\section*{Response of the emptying time of a flat photodiode}

I ask how the time to empty a pinned photodiode of length $L$ = 2~$\mu$m at $T$ = 300~K responds when one condition changes. My model is one-dimensional and field-free, with independent, nondegenerate electrons, no generation or recombination, and uniform initial density $n_0$. An assumed mobility $\mu$ = 1000~cm$^2$/(V\,s) gives, by the Einstein relation, $D=\mu k_BT/q$ = 25.9~cm$^2$/s. All times below are the model's.

\subsection*{Baseline}

The density obeys $\partial_t n=D\,\partial_x^2n$, with $\partial_xn=0$ at the far end $x=0$ and $n=0$ at the transfer gate $x=L$. The modes are $\cos(m\pi x/2L)$ with odd $m$ and initial amplitudes $4n_0(-1)^{(m-1)/2}/(m\pi)$. Averaging over the diode, I obtain the remaining fraction
\begin{equation}
R(t)=\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{e^{-m^2t/\tau}}{m^2},
\qquad \tau=\frac{4L^2}{\pi^2D}.
\label{eq:series}
\end{equation}
Since $R(0)=1$, the higher modes add at most a fraction $(\pi^2/8-1)e^{-8t/\tau}$ to the first. The late residue is therefore $(8/\pi^2)e^{-t/\tau}$, which reaches a target $\varepsilon$ at
\begin{equation}
t_\varepsilon=\tau\ln\frac{8}{\pi^2\varepsilon}.
\label{eq:time}
\end{equation}
With $\varepsilon$ = 0.001, I find $\tau$ = 0.627~ns and $t_\varepsilon$ = 4.20~ns.

\subsection*{Predictions by reasoning}

\begin{enumerate}
\item \emph{Doubled length.} Twice the charge leaves down half the gradient, so emptying takes four times as long.
\item \emph{Second gate at the far end.} By symmetry no current crosses the midpoint. Each half is a diode of length $L/2$, so the time falls to a quarter.
\item \emph{Heating to 360~K.} For $\mu\propto T^{-p}$, the time scales as $T^{p-1}$. With an assumed $p$ = 1.5, falling mobility outweighs rising thermal energy, and emptying slows.
\item \emph{Tenfold smaller target.} Equation~\eqref{eq:time} adds $\tau\ln10$ = 1.44~ns.
\item \emph{Imperfect absorption.} I impose $-D\,\partial_xn=sn$ at the gate, with an assumed extraction velocity $s$ = 10~$\mu$m/ns. The tangent to the profile now reaches zero a distance $D/s$ = 0.259~$\mu$m beyond the gate. Treating this as extra length, I expect slowing by about $(1+D/sL)^2$.
\end{enumerate}

\subsection*{Calculation}

For the first four changes I solve $R(t)=\varepsilon$ numerically, using ten terms of Eq.~\eqref{eq:series} with the changed parameters. For the fifth, the modes become $\cos(zx/L)$, with decay rates $Dz^2/L^2$ and weights $A$ in $R$ given by
\begin{equation}
z\tan z=\frac{sL}{D},\qquad
A=\frac{2\sin^2z}{z\,(z+\sin z\cos z)}.
\end{equation}
The lowest root, $z$ = 1.39, has $A$ = 0.888 and gives
\begin{equation}
t_\varepsilon=\frac{L^2}{Dz^2}\ln\frac{A}{\varepsilon}.
\end{equation}
The other roots exceed $\pi$, and the positive weights sum to one. The omitted modes thus contribute less than $(1-A)e^{-\pi^2Dt/L^2}$, here below a millionth of $\varepsilon$.

\begin{center}
\begin{tabular}{lccc}
Change & Predicted factor & Calculated time (ns) & Calculated factor\\
\hline
Doubled length & 4 & 16.8 & 4\\
Second gate & 1/4 & 1.05 & 0.250\\
Heating & 1.10 & 4.60 & 1.10\\
Smaller target & 1.34 & 5.64 & 1.34\\
Imperfect absorption & 1.28 & 5.42 & 1.29\\
\end{tabular}
\end{center}

All five signs agree with my reasoning. The last estimate falls short because it omits the rise of the slowest mode's weight from $8/\pi^2$ = 0.811 to 0.888.

If I instead hold the transfer pulse at the baseline 4.20~ns, a change of $\tau$ acts in the exponent: doubling the length raises the residue from 0.001 to 0.152, a factor of 152.

The remaining fraction $R(t)$ soon falls along a straight line on a logarithmic scale, with a slope that drops to a quarter when the baseline length $L$ = 2~$\mu$m is doubled. Heating from 300 to 360~K and imperfect absorption with $s$ = 10~$\mu$m/ns (slowest mode only), each applied alone, flatten the line much less. Crossings with the horizontal lines give the emptying times for $\varepsilon$ = 0.001 and $\varepsilon/10$, while crossings with the vertical line give the residues after the fixed 4.20~ns pulse.

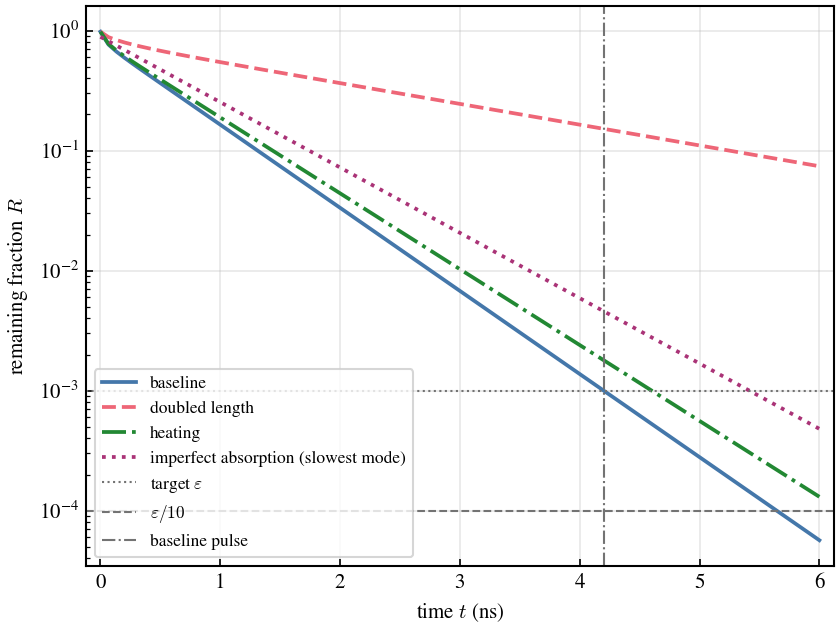

